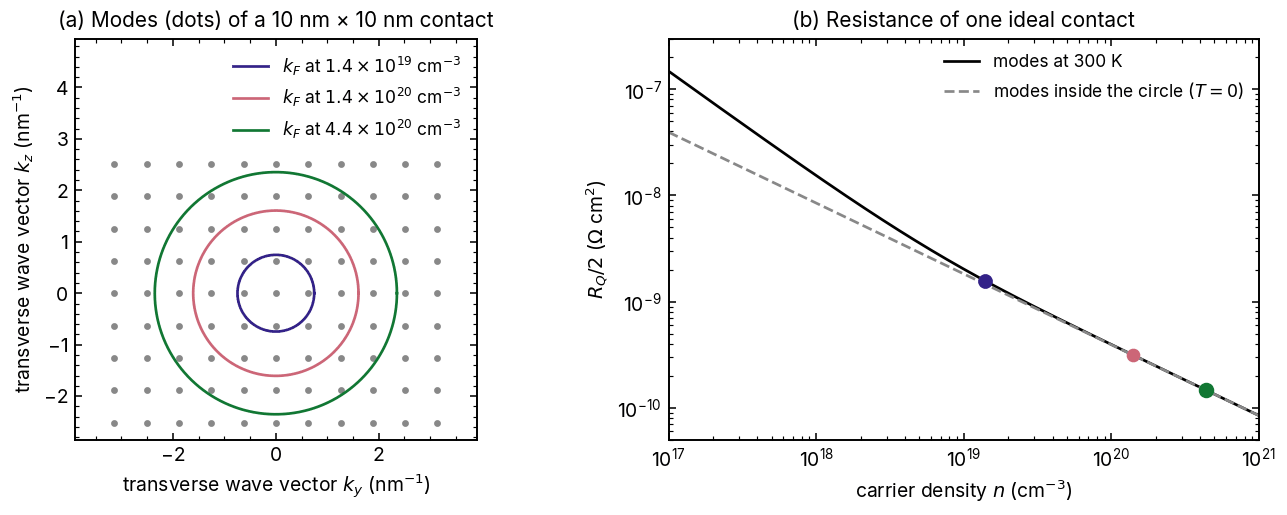

On the left, start with the pink circle and count the dots inside it. Each dot is one transverse mode of a 10 nm × 10 nm contact with periodic boundaries, so the spacing is $2\pi/(10\ \text{nm})$. Keep your number.

One spin-degenerate mode has a resistance $h/2q^2$, and an ideal contact, one that transmits everything, owns half of that: 6453 Ω. Divide by your count, multiply by the area, $10^{-12}$ cm², and look for the result on the right-hand axis. You should land on the pink marker, to within a few per cent. That is all that $M_0 = k_F^2/4\pi$, the number of modes per area at zero temperature, says: the area of a disk divided by the area per dot.

Now count the green circle too, including the dots that almost touch the line from inside, and take the ratio to pink. The density has risen by $4.4/1.4 = 3.14$, but your ratio is close to $3.14^{2/3} \approx 2.1$. Carriers fill a Fermi sphere; modes count its shadow on the transverse plane. Volume against shadow: that is the slope of the dashed line.

Pink and green both have the Fermi level more than 0.3 eV above the band edge, where real bands are no longer parabolic. The dot count survives that as long as the Fermi surface stays a single sphere, because no mass enters it.

Now follow the two curves to the left, past the blue marker, to where they separate. The solid one is for 300 K, with a mass of 0.24 $m_0$ and one valley. At the left edge, read the solid curve and turn the sum around: $6.5\times10^{-9}$ Ω cm² divided by your reading. You get a few hundredths of a mode for our whole contact.

What is a hundredth of a mode? In linear response, each dot counts with the Fermi occupation at the bottom of its own subband. At high density that weight is nearly one inside the circle and nearly zero outside, so counting works. At low density the edge dissolves. The weights become a Gaussian hill centred on $k_y = k_z = 0$, and its width is set by temperature and mass, not by density. Add carriers and the hill gets taller, but no wider. The mode count is then proportional to $n$, and the solid curve takes the slope $-1$.

So the bend in the solid curve is a change in how the transverse plane fills. On the left of the plot, carriers raise the weight of the same dots; on the right, they bring in new ones.

Time and hardware: the calculation behind this needed 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
